Dear Marta,

No two atoms in a glass come closer than some distance, and with the density, the composition and the form factors known, this helps to fix the scale of a measured X-ray pattern. Below is a set of readings for vitreous SiO₂. From it I infer two constants, the scale factor $K$ and a flat background $B$, and then trace how errors in the readings and in the density reach them.

## The readings and the model

The atomic number density is $\rho$ = 0.066 Å⁻³, rounded to its last digit. The scattering vector has magnitude $Q=4\pi\sin\theta/\lambda$, with $2\theta$ the scattering angle. Lengths are in Å and $Q$ in Å⁻¹, and the symbols stand for the numbers in these units. The readings $I_n$ are taken at $Q_n=n\,\Delta Q$ with $\Delta Q$ = 0.5 Å⁻¹. They were made for this exercise and rounded to whole counts.

| $n$ | $I_n$ | $n$ | $I_n$ | $n$ | $I_n$ | $n$ | $I_n$ |
|---|---|---|---|---|---|---|---|
| 1 | 3693 | 10 | 3968 | 19 | 677 | 28 | 226 |
| 2 | 8282 | 11 | 2807 | 20 | 599 | 29 | 218 |
| 3 | 7633 | 12 | 1873 | 21 | 528 | 30 | 206 |
| 4 | 5486 | 13 | 1343 | 22 | 418 | 31 | 188 |
| 5 | 4706 | 14 | 1079 | 23 | 354 | 32 | 176 |
| 6 | 3535 | 15 | 1079 | 24 | 372 | 33 | 173 |
| 7 | 2483 | 16 | 1182 | 25 | 388 | 34 | 164 |
| 8 | 3179 | 17 | 1116 | 26 | 339 | 35 | 149 |
| 9 | 4261 | 18 | 874 | 27 | 266 | 36 | 135 |

The premises are these.

- The sample is isotropic and scatters each photon at most once. The detector accepts coherent scattering alone, and the polarisation and absorption factors are set to one.
- Both elements share one form-factor shape, $f_i(Q)=Z_i\,u(Q)$ with $u=1/(1+Q^2/\kappa^2)$ and an assumed $\kappa$ = 6 Å⁻¹. The atomic numbers are $Z_{\rm Si}$ = 14 and $Z_{\rm O}$ = 8.
- The background is the same number of counts, $B$, at every $Q$.

With atomic fractions $c_{\rm Si}=1/3$ and $c_{\rm O}=2/3$, write $\bar Z=\sum_i c_iZ_i$ and $L=\sum_i c_iZ_i^2/\bar Z^2$. Here $\bar Z$ = 10.0 and $L$ = 1.08. The intensity is then

$$I(Q)=K\bar Z^2u^2(Q)\,[L+S(Q)-1]+B ,$$

$$S(Q)-1=\sum_{ij}w_{ij}\,[S_{ij}(Q)-1],\qquad w_{ij}=\frac{c_ic_jZ_iZ_j}{\bar Z^2}.$$

The $S_{ij}$ are the Faber–Ziman partial structure factors. Because $\sum_i c_iZ_i=\bar Z$, the weights $w_{ij}$ add up to 1, and because the form factors share one shape, the weights do not depend on $Q$.

## What the empty core demands

Let $g_{ij}(r)$ be the partial pair distribution functions, which tend to 1 at large $r$. The Faber–Ziman convention is

$$S_{ij}(Q)-1=4\pi\rho\int_0^\infty r^2\,[g_{ij}(r)-1]\,\frac{\sin Qr}{Qr}\,dr .$$

Multiply by $Q^2e^{-aQ^2}$ with $a>0$ and integrate over $Q$. The damping makes the integral converge, and the inner integral is

$$\int_0^\infty Q^2e^{-aQ^2}\,\frac{\sin Qr}{Qr}\,dQ=\frac{\sqrt\pi}{4a^{3/2}}\,e^{-r^2/4a}=2\pi^2\,\frac{e^{-r^2/4a}}{(4\pi a)^{3/2}} .$$

The last fraction is a three-dimensional Gaussian of unit volume integral. Hence

$$\int_0^\infty Q^2\,[S_{ij}(Q)-1]\,e^{-aQ^2}dQ=-2\pi^2\rho\,[1-\bar g_{ij}(a)],$$

$$\bar g_{ij}(a)=\int_0^\infty 4\pi r^2\,\frac{e^{-r^2/4a}}{(4\pi a)^{3/2}}\,g_{ij}(r)\,dr .$$

So $\bar g_{ij}(a)$ is the average of $g_{ij}$ over a Gaussian cloud centred on the origin. If $g_{ij}=0$ below a closest approach, the cloud shrinks into the empty core as $a\to0$, and $\bar g_{ij}\to0$. This gives the Krogh-Moe–Norman sum rule for each partial, read as the limit of the damped integral:

$$\int_0^\infty Q^2\,[S_{ij}(Q)-1]\,dQ=-2\pi^2\rho .$$

The same fact in real space is a straight line. With $G_{ij}(r)=4\pi\rho r\,[g_{ij}(r)-1]$, the empty core gives $G_{ij}(r)=-4\pi\rho r$ below the closest approach.

The right-hand side is the same for all pairs, so differences of partials integrate to zero. In the Bhatia–Thornton convention, with 1 for Si and 2 for O,

$$\frac{S_{CC}}{c_1c_2}-1=c_1c_2\,(S_{11}+S_{22}-2S_{12}),$$

$$S_{NC}=c_1c_2\,[c_1(S_{11}-S_{12})-c_2(S_{22}-S_{12})].$$

Both right-hand sides are made of such differences. Therefore $Q^2[S_{CC}/(c_1c_2)-1]$ and $Q^2S_{NC}$ integrate to zero in the same limit. Chemical order thus leaves no trace in the sum rule. The X-ray total, whose weights add up to 1, obeys

$$\int_0^\infty Q^2\,[S(Q)-1]\,dQ=-2\pi^2\rho .$$

## Choosing the damping

The readings stop at 18.0 Å⁻¹, so $a$ must be large enough to suppress the missing range and small enough to keep the Gaussian cloud inside the core. I use two values, $a_1$ = 0.03 Å² and $a_2$ = 0.06 Å². At the last reading the factor $e^{-aQ^2}$ is 6.0 × 10⁻⁵ for $a_1$ and smaller still for $a_2$.

To size the leak from the first neighbours, assume 4 O atoms around each Si at $r_1$ = 1.6 Å, smeared by a Gaussian of assumed standard deviation $\sigma$ = 0.05 Å along each axis. This shell adds $C\,e^{-\sigma^2Q^2/2}\sin(Qr_1)/(Qr_1)$ to $S-1$, where $C=8c_{\rm Si}Z_{\rm Si}Z_{\rm O}/\bar Z^2$. The factor 8 counts the 4 neighbours once from the Si side and once from the O side. The Gaussian integral above, with $a$ replaced by $b=a+\sigma^2/2$, gives

$$\bar g(a)=\frac{C}{\rho}\,\frac{e^{-r_1^2/4b}}{(4\pi b)^{3/2}} .$$

This is 2.3 × 10⁻⁷ for $a_1$ and 0.0019 for $a_2$. I set $\bar g$ to zero in both cases.

The integral must also become a sum over the readings. For an even integrand that vanishes at $Q=0$, Poisson's summation formula says that the infinite sum equals the integral plus terms with an extra factor $2\cos(Qr_m)$, where $r_m=2\pi m/\Delta Q$ and $m=1,2,\dots$. For $Q^2[S-1]e^{-aQ^2}$ each extra term is proportional to the derivative of $r\,[g(r)-1]$ at $r_m$, after $g$ has been smoothed with the Gaussian. The first such distance is 12.6 Å. I take $g=1$ around it and beyond, so the extra terms vanish.

## Two equations for two unknowns

Divide each reading by $\bar Z^2u_n^2$, where $u_n=u(Q_n)$, and form three sums for each $a$:

$$D_a=\Delta Q\sum_{n=1}^{36}\frac{Q_n^2e^{-aQ_n^2}}{\bar Z^2u_n^2}\,I_n,\qquad h_a=\Delta Q\sum_{n=1}^{36}\frac{Q_n^2e^{-aQ_n^2}}{\bar Z^2u_n^2},$$

$$M_a=\Delta Q\sum_{n=1}^{36}Q_n^2e^{-aQ_n^2} .$$

Inserting the intensity formula and the sum rule yields

$$K\,p_a+B\,h_a=D_a,\qquad p_a=L\,M_a-2\pi^2\rho .$$

The known parts of the pattern are summed over the same finite grid as the data, so the end of the range affects the density term alone.

| | $a_1$ | $a_2$ |
|---|---|---|
| $M_a$ | 85.26 | 30.15 |
| $p_a$ | 90.78 | 31.26 |
| $h_a$ | 5.945 | 0.9626 |
| $D_a$ | 6892.8 | 2308.6 |

Suppose first that there is no background. Each column then gives its own scale, $D_a/p_a$, namely 75.93 for $a_1$ and 73.85 for $a_2$. A correct scale cannot depend on the damping, so the gap between the two values signals a background. By the equations above it equals $B\,(h_1/p_1-h_2/p_2)$, where the indices 1 and 2 stand for $a_1$ and $a_2$.

With both unknowns kept, and $\Delta=p_1h_2-p_2h_1$,

$$K=\frac{h_2D_1-h_1D_2}{\Delta},\qquad B=\frac{p_1D_2-p_2D_1}{\Delta}.$$

The readings give $K$ = 72.01 counts per squared electron unit and per atom, and $B$ = 59.8 counts.

If $2\pi^2\rho$ is dropped from $p_a$, the same readings give $K$ = 67.56. That is lower by 9.4 of the standard deviations found next.

## How counting errors carry through

Both results are linear in the readings, $K=\sum_nk_nI_n$ and $B=\sum_nb_nI_n$, with

$$k_n=\frac{\Delta Q\,Q_n^2}{\Delta\,\bar Z^2u_n^2}\left(h_2e^{-a_1Q_n^2}-h_1e^{-a_2Q_n^2}\right),$$

$$b_n=\frac{\Delta Q\,Q_n^2}{\Delta\,\bar Z^2u_n^2}\left(p_1e^{-a_2Q_n^2}-p_2e^{-a_1Q_n^2}\right).$$

Summing these coefficients reproduces the $h_a$, so $\sum_nk_n=0$ and $\sum_nb_n=1$. A constant added to every reading therefore passes entirely into $B$ and leaves $K$ alone.

Treat the readings as independent Poisson counts. The variance of each is its mean, which I estimate by the reading itself. Then

$$\sigma_K^2=\sum_nk_n^2I_n,\qquad \sigma_B^2=\sum_nb_n^2I_n,\qquad \mathrm{cov}(K,B)=\sum_nk_nb_nI_n .$$

This gives $\sigma_K$ = 0.47 and $\sigma_B$ = 7.9 counts, with a correlation coefficient of −0.61. The negative sign means that a background guessed too high is paid for by a scale that is too low.

The gap between the two single-damping scales is $B$ times a fixed number. Its size in units of its own standard deviation is therefore $B/\sigma_B$ = 7.5, and the background is well established by these readings.

Rounding shifts each reading by at most half a count. The resulting shift of $K$ is at most $\tfrac12\sum_n|k_n|$ = 0.026, and that of $B$ at most $\tfrac12\sum_n|b_n|$ = 0.66 counts. Both bounds lie below the counting errors.

## How a density error carries through

A density error $\delta\rho$ changes both $p_a$ by $-2\pi^2\delta\rho$ and leaves $D_a$ and $h_a$ as they are. To first order,

$$p_a\,\delta K+h_a\,\delta B=2\pi^2K\,\delta\rho\qquad\text{for both } a,$$

and the solution is

$$\delta K=2\pi^2K\,\frac{h_2-h_1}{\Delta}\,\delta\rho,\qquad \delta B=2\pi^2K\,\frac{p_1-p_2}{\Delta}\,\delta\rho .$$

Half a unit in the last digit of the density is $\delta\rho$ = 0.0005 Å⁻³. It shifts $K$ by 0.036 and $B$ by −0.43 counts. These shifts are smaller than $\sigma_K$ and $\sigma_B$. They are common to the whole pattern, however, so longer counting at the same density does not average them away.

## What reaches the structure factor

The normalised structure factor follows from

$$S(Q_n)=1-L+\frac{I_n-B}{K\bar Z^2u_n^2}.$$

Errors of the two constants enter as

$$\delta S(Q_n)=-\frac{S(Q_n)-1+L}{K}\,\delta K-\frac{\delta B}{K\bar Z^2u_n^2}.$$

The first term rescales the pattern, while the second grows with $Q$ as $1/u^2$. Squaring and averaging, with the covariance included, gives the part of the standard deviation that comes from the two constants. The counting error of the reading $I_n$ itself is left out of this part.

- At $Q$ = 2.00 Å⁻¹, $S$ = 0.850 and this part is 0.0054.
- At $Q$ = 14.0 Å⁻¹, $S$ = 0.878 and this part is 0.042.

The uncertain background thus matters most at the high-$Q$ end.

## The constants behind the readings

I computed the readings with assumed values $K$ = 72 and $B$ = 60 counts, and rounded them without adding counting noise. The inferred values miss these by 0.022 $\sigma_K$ and 0.023 $\sigma_B$.

The structure behind them is a model glass in which each partial has one neighbour shell and a uniform continuum:

$$S_{ij}-1=\frac{N_{ij}}{c_j}\,\frac{\sin Qr_{ij}}{Qr_{ij}}\,e^{-\sigma^2Q^2/2}-4\pi\rho\,\frac{\sin QR_{ij}-QR_{ij}\cos QR_{ij}}{Q^3}\,e^{-s^2Q^2/2}.$$

The assumed shells are 4 O around Si at the distance $r_1$ used above, 6 O around O at 2.6 Å, and 4 Si around Si at 3.1 Å, all with the width $\sigma$ given earlier. The continuum starts at $R_{ij}$, fixed by $\tfrac{4\pi}{3}\rho c_jR_{ij}^3=N_{ij}+\delta_{ij}$, and its edge has an assumed width $s$ = 0.3 Å.

For this model the finite sums $\Delta Q\sum_nQ_n^2[S(Q_n)-1]e^{-aQ_n^2}$ come to −1.302 for $a_1$ and −1.300 for $a_2$, against $-2\pi^2\rho$ = −1.303. The range, the step and both dampings therefore serve the sum rule to better than one per cent.

Choosing the damping meant suppressing the missing range while keeping the Gaussian cloud inside the core. The figure tests this step with the finite sum for the model glass as a function of $a$, at fixed $\rho$ = 0.066 Å⁻³ and $\Delta Q$ = 0.5 Å⁻¹, with the readings ending at 18.0 Å⁻¹. Both $a_1$ and $a_2$ lie where the curve follows $-2\pi^2\rho$; it rises above this value at small $a$, where the cut-off range is felt, and at large $a$, where the cloud reaches the first neighbours.

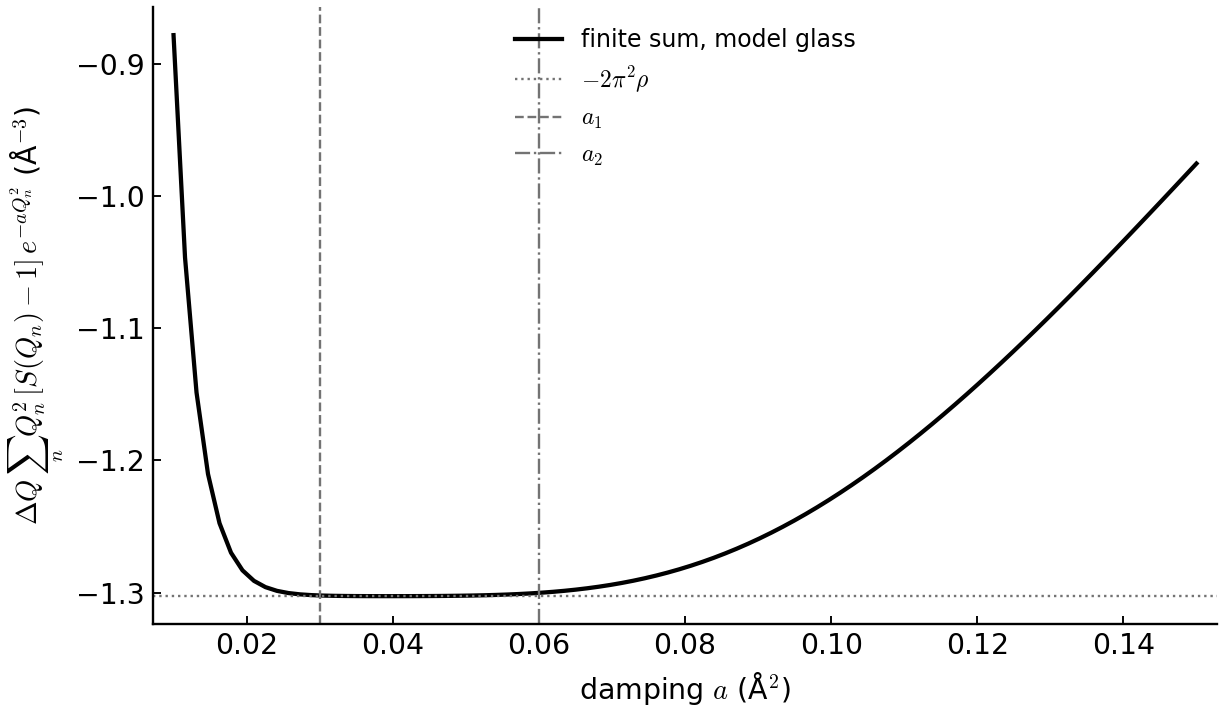

Yours,
Henrik